The statement under comment reads as follows. In plug flow between a hot susceptor and a cold ceiling a distance $H$ apart, the slowest deviation from the linear conduction profile decays over
\begin{equation}
x_T=\frac{\rho U c_p H^2}{\pi^2 k},
\label{eq:xt}
\end{equation}
and at fixed mass flux $\rho U$ this length is independent of pressure.

Conventions: $x$ runs downstream, $y$ runs upward from the susceptor ($y=0$, temperature $T_h$) to the ceiling ($y=H$, temperature $T_c<T_h$), and $\eta=y/H$. The heat capacity $c_p$ is per unit mass. Both $c_p$ and the conductivity $k$ are taken as constants. A decay length is the distance over which an amplitude falls by the factor $e$. The cold finger is the tongue of gas that is still colder than the linear profile.

\section*{1. On ``$\rho U$'': which density, which velocity?}

\paragraph{Problem.} The gas expands as it warms, so neither $\rho$ nor the velocity stays constant. Take plug flow to mean that the axial mass flux $G=\rho u$ is uniform. Find the equation for $T(x,y)$ and the correct reading of $\rho U$.

\paragraph{Solution.} Steady continuity is
\begin{equation}
\frac{\partial(\rho u)}{\partial x}+\frac{\partial(\rho v)}{\partial y}=0 .
\end{equation}
With $\rho u=G$ uniform, the first term vanishes and $\rho v$ does not depend on $y$. It is zero at the impermeable walls, hence zero everywhere. For an ideal gas the enthalpy obeys $dh=c_p\,dT$. Leave out pressure work, viscous heating, absorbed radiation and heats of reaction. The enthalpy balance is then
\begin{equation}
G c_p\frac{\partial T}{\partial x}
=k\left(\frac{\partial^2T}{\partial x^2}+\frac{\partial^2T}{\partial y^2}\right).
\label{eq:energy}
\end{equation}
The density has dropped out: it enters through $G$ alone. Equation \eqref{eq:energy} is therefore linear even though the gas expands.

At uniform pressure an ideal gas that enters with velocity $U_0$ at temperature $T_0$ has the local velocity $u=U_0T/T_0$ and the local density $\rho=\rho_0T_0/T$. Their product is $\rho_0U_0$ at every point. In \eqref{eq:xt} the two factors must thus be taken at the same temperature. Pairing the inlet velocity with the density at a higher temperature $T$ would make $x_T$ too small by the factor $T_0/T$.

\section*{2. On ``the slowest deviation'': where did axial conduction go?}

\paragraph{Problem.} Find the decay lengths that follow from \eqref{eq:energy} with axial conduction kept, and bound the error of \eqref{eq:xt}.

\paragraph{Solution.} The linear profile $T_h-(T_h-T_c)\eta$ satisfies \eqref{eq:energy} and both wall conditions. The deviation from it satisfies the same equation and vanishes at both walls, so it can be expanded in $\sin(n\pi\eta)$ with $n=1,2,\dots$ Insert $e^{-qx}\sin(n\pi\eta)$ and define the P\'eclet number $\mathrm{Pe}=Gc_pH/k$:
\begin{equation}
q^2+\frac{\mathrm{Pe}}{H}\,q-\frac{n^2\pi^2}{H^2}=0 .
\end{equation}
The product of the roots is negative, so one root is positive and describes decay downstream. Its inverse is
\begin{equation}
\ell_n=\frac{H}{2n^2\pi^2}\left(\mathrm{Pe}+\sqrt{\mathrm{Pe}^2+4n^2\pi^2}\right).
\label{eq:ln}
\end{equation}
The positive root $q$ grows with $n$, so $n=1$ decays most slowly. Since $x_T=\mathrm{Pe}\,H/\pi^2$, subtraction gives
\begin{equation}
\ell_1-x_T=\frac{2H}{\mathrm{Pe}+\sqrt{\mathrm{Pe}^2+4\pi^2}}<\frac{H}{\mathrm{Pe}},
\qquad
0<\frac{\ell_1}{x_T}-1<\frac{\pi^2}{\mathrm{Pe}^2}.
\label{eq:bound}
\end{equation}
Equation \eqref{eq:xt} is thus the limit of large P\'eclet number, and axial conduction lengthens the decay. In the opposite limit $\mathrm{Pe}\to0$, equation \eqref{eq:ln} gives $\ell_1\to H/\pi$, whereas $x_T\to0$.

\section*{3. On ``decays over $x_T$'': how much is left there?}

\paragraph{Problem.} Gas enters at $x=0$ with the uniform temperature $T_0$. Neglect axial conduction. Find the amplitude of the slowest mode. For $T_0=T_c$, find the temperature lag at midheight and the heat fluxes at the two walls.

\paragraph{Solution.} Let $\theta=(T-T_c)/(T_h-T_c)$ and $\theta_0=(T_0-T_c)/(T_h-T_c)$. The linear profile is $\theta=1-\eta$. Without axial conduction mode $n$ decays as $e^{-n^2\xi}$ with $\xi=x/x_T$, and its amplitude at the inlet is
\begin{equation}
b_n=2\int_0^1(\theta_0-1+\eta)\sin(n\pi\eta)\,d\eta
=\frac{2}{n\pi}\left\{\theta_0\left[1-(-1)^n\right]-1\right\}.
\end{equation}
For $n=1$ this is $b_1=2(2\theta_0-1)/\pi$. It vanishes for $\theta_0=1/2$, when the gas enters at the mean of the wall temperatures. The slowest mode present is then $n=2$, with $b_2=-1/\pi$, and the decay length is $x_T/4$. The phrase ``slowest deviation'' therefore presupposes an inlet profile that contains the mode $n=1$.

For $T_0=T_c$ one has $b_n=-2/(n\pi)$. At midheight the even modes vanish, and the lag behind the linear profile is
\begin{equation}
\Delta(\xi)=\frac12-\theta\left(\xi,\tfrac12\right)
=\frac{2}{\pi}\left(e^{-\xi}-\frac{e^{-9\xi}}{3}+\frac{e^{-25\xi}}{5}-\cdots\right).
\label{eq:lag}
\end{equation}
The terms alternate in sign and shrink in size, so the first term is an upper bound. The lag is below a tolerance $\varepsilon<2/\pi$ for every
\begin{equation}
x\ge x_\varepsilon=x_T\ln\frac{2}{\pi\varepsilon}.
\label{eq:eps}
\end{equation}
For $\varepsilon=$ 0.01 the logarithm is 4.15.

The upward heat fluxes, in units of the final value $k(T_h-T_c)/H$, follow from $-\partial\theta/\partial\eta$ at the walls for $\xi>0$:
\begin{equation}
J_h=1+2\sum_{n=1}^{\infty}e^{-n^2\xi},\qquad
J_c=1+2\sum_{n=1}^{\infty}(-1)^ne^{-n^2\xi}.
\end{equation}
At $x=x_T$ the susceptor gives off 1.77 times the final flux, and the ceiling receives 0.301 times the final flux. The difference is still heating the gas. The length $x_T$ is a scale of decay, and \eqref{eq:eps} turns it into a distance for a stated tolerance.

\section*{4. On ``independent of pressure'': what is held fixed?}

\paragraph{Problem.} Show where the pressure cancels, and compare fixed mass flux, fixed inlet velocity and fixed total mass flow.

\paragraph{Solution.} For an ideal gas $c_p$ does not depend on pressure. For the conductivity use the mean-free-path model of a dilute gas of hard spheres, with a mean free path $\lambda$ much shorter than $H$. With number density $N$, mean speed $\bar v$, collision cross-section $\sigma$, heat capacity per molecule $c_1$ and a numerical factor $C$,
\begin{equation}
k=C N\bar v\lambda c_1,\qquad \lambda=\frac{1}{\sqrt2\,N\sigma}
\quad\Longrightarrow\quad k=\frac{C\bar v c_1}{\sqrt2\,\sigma}.
\end{equation}
The number density cancels, so $k$ depends on temperature but not on pressure. The viscosity $\mu$ has the same form, with the molecular mass in place of $c_1$, and is independent of pressure for the same reason.

At fixed $G$ the P\'eclet number $Gc_pH/k$ is then fixed. Both $x_T$ and the full length $\ell_1$ of \eqref{eq:ln} are independent of pressure. At fixed inlet velocity and temperature, $G$ is proportional to $p$, and so is $x_T$. At fixed total mass flow $\dot m=GWH$ through a channel of width $W$,
\begin{equation}
x_T=\frac{\dot m c_pH}{\pi^2Wk}.
\end{equation}
This is again independent of pressure, but it is proportional to $H$ instead of $H^2$, because a higher channel slows the gas.

\section*{5. On ``the linear conduction profile'': does buoyancy let it stand?}

\paragraph{Problem.} The hot wall lies below the cold one. Find when the linear profile is stable. Use the Boussinesq model, which requires $\beta\Delta T\ll1$, with stress-free walls that are compatible with plug flow. Here $\Delta T=T_h-T_c$, $\beta$ is the thermal expansion coefficient, $\nu=\mu/\rho$ and $\kappa=k/(\rho c_p)$.

\paragraph{Solution.} In a frame that moves with the uniform velocity the base flow disappears, and the isothermal, stress-free walls look the same as before. The problem is that of a layer at rest. Let the vertical velocity and the temperature disturbance have amplitudes $A$ and $B$, both multiplied by $\sin(\pi\eta)$, by a horizontal wave of wavenumber $a/H$ and by $e^{st}$. With $K^2=(\pi^2+a^2)/H^2$ the linearised equations are
\begin{equation}
(s+\kappa K^2)B=\frac{\Delta T}{H}A,\qquad
(s+\nu K^2)K^2A=g\beta\frac{a^2}{H^2}B .
\end{equation}
Elimination gives
\begin{equation}
(s+\kappa K^2)(s+\nu K^2)=\frac{g\beta\,\Delta T\,a^2}{H^3K^2}.
\end{equation}
The right side is positive, so both roots $s$ are real. One of them is positive if the right side exceeds $\kappa\nu K^4$, that is, if
\begin{equation}
\mathrm{Ra}=\frac{g\beta\,\Delta T H^3}{\nu\kappa}>\frac{(\pi^2+a^2)^3}{a^2}.
\end{equation}
The bound is lowest at $a^2=\pi^2/2$, where it equals
\begin{equation}
\mathrm{Ra}_c=\frac{27\pi^4}{4}.
\end{equation}
Its value is 658. Vertical modes $\sin(n\pi\eta)$ with $n>1$ replace $\pi^2$ by $n^2\pi^2$ and have higher bounds.

Since $\mu$ and $k$ do not depend on pressure, $\nu$ and $\kappa$ are each proportional to $1/p$, and $\mathrm{Ra}$ is proportional to $p^2$. Pressure thus leaves $x_T$ unchanged at fixed mass flux, yet it decides whether the profile that the gas approaches is stable.

\section*{6. Application: argon in a channel for graphene growth}

\paragraph{Problem.} Argon enters a horizontal channel of height 25 mm at 100 kPa, 300 K and 0.1 m/s. The ceiling is at 300 K and the susceptor at 1300 K. Model the argon as a monatomic ideal gas of atomic mass 39.95 amu with an assumed constant conductivity of 0.04 W/(m K) and an assumed Prandtl number $\mathrm{Pr}=\nu/\kappa$ of 0.67. Take $g=$ 9.81 m/s$^2$. Find $x_T$, the distance for a midheight lag of 0.01 in units of $\Delta T$, and the effect of lowering the pressure to 10 kPa.

\paragraph{Solution.} With the molar mass $M$, the model gas has $\rho_0=pM/(RT_0)$ and $c_p=5R/(2M)$. The molar mass cancels in the product:
\begin{equation}
Gc_p=\frac{5pU_0}{2T_0},\qquad
x_T=\frac{5pU_0H^2}{2\pi^2kT_0}.
\label{eq:mono}
\end{equation}
The mass flux is 0.160 kg/(m$^2$ s), the P\'eclet number is 52.1, and
\begin{equation}
x_T=\text{132 mm}.
\end{equation}
This is 5.28 channel heights. By \eqref{eq:ln}, axial conduction lengthens it by 0.36 percent.

The gas enters at the ceiling temperature, so \eqref{eq:lag} applies. At $x=x_T$ the gas at midheight is at 566 K, while the linear profile has 800 K there. The lag falls to the stated tolerance at $x_\varepsilon=$ 548 mm.

For the stability test take the properties at the mean temperature $T_m=(T_h+T_c)/2$, with $\beta=1/T_m$. Then $\kappa=2kT_m/(5p)$, $\nu=\mathrm{Pr}\,\kappa$, and
\begin{equation}
\mathrm{Ra}=\frac{g\,\Delta T H^3}{T_m\,\mathrm{Pr}}
\left(\frac{5p}{2kT_m}\right)^2 .
\end{equation}
At 100 kPa this is 1.75 × 10⁴, above $\mathrm{Ra}_c$. In the Boussinesq model the linear profile is unstable, and $x_T$ is the decay length of the conduction solution without rolls. Here $\beta\Delta T=$ 1.25, so the condition $\beta\Delta T\ll1$ is not met. The comparison is an extrapolation of that model and no proof for the expanding gas.

Now lower the pressure to 10 kPa at fixed mass flux. The inlet velocity rises to 1 m/s, and $x_T$ keeps its value of 132 mm. The Rayleigh number falls to 175, below $\mathrm{Ra}_c$. In the extrapolated model the threshold lies at 19.4 kPa.

If the inlet velocity is held at 0.1 m/s instead, \eqref{eq:mono} gives $x_T=$ 13.2 mm at 10 kPa. The P\'eclet number is then 5.21, and the full length from \eqref{eq:ln} is $\ell_1=$ 16.9 mm. Thus the same change of pressure leaves the cold finger's decay length unchanged at fixed mass flux and shortens it at fixed velocity.

How does the decay length respond to pressure when either the mass flux or the inlet velocity is held fixed? The plot shows it for the argon channel with $H=$ 25 mm, $T_0=$ 300 K and $k=$ 0.04 W/(m K), at the mass flux 0.160 kg/(m$^2$ s) or the inlet velocity 0.1 m/s. At fixed mass flux $\ell_1$ stays level, whereas at fixed velocity $x_T$ falls in proportion to $p$ and the full length $\ell_1$ departs from it at low pressure, flattening towards $H/\pi=$ 7.96 mm.

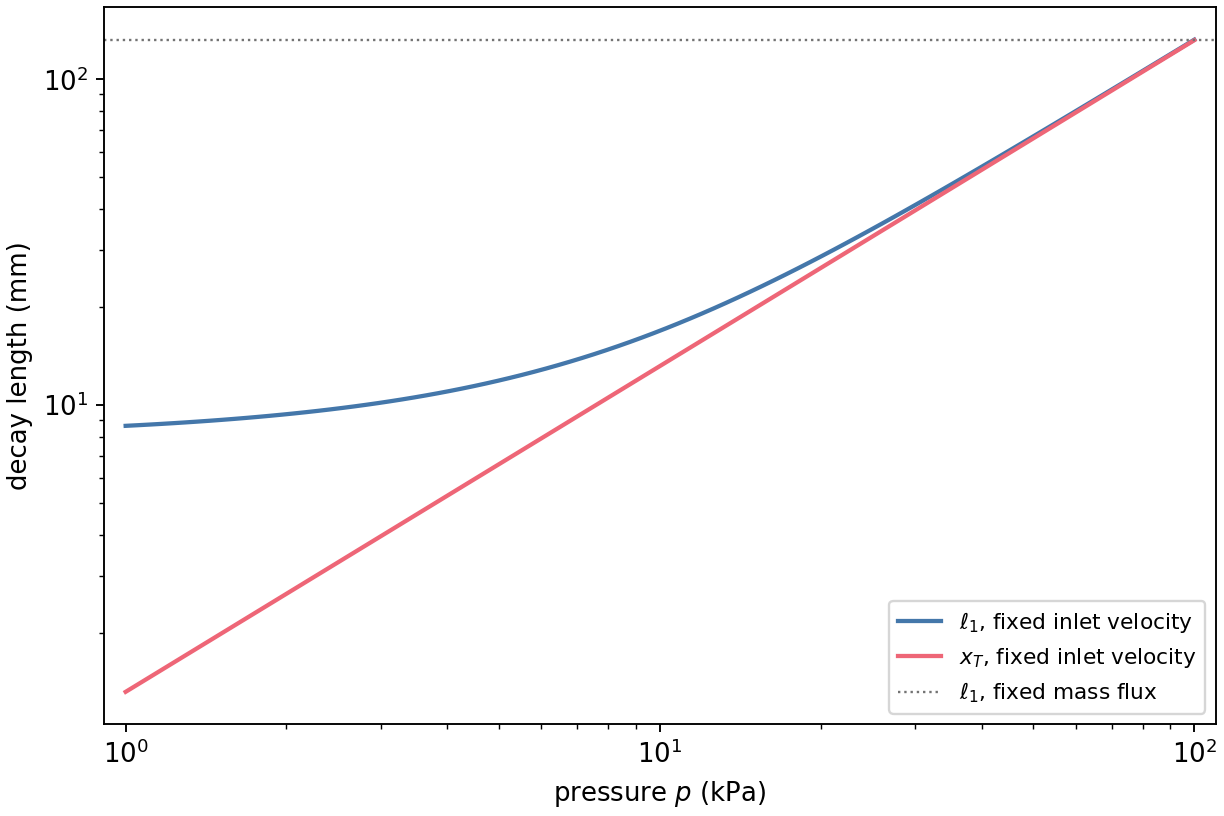

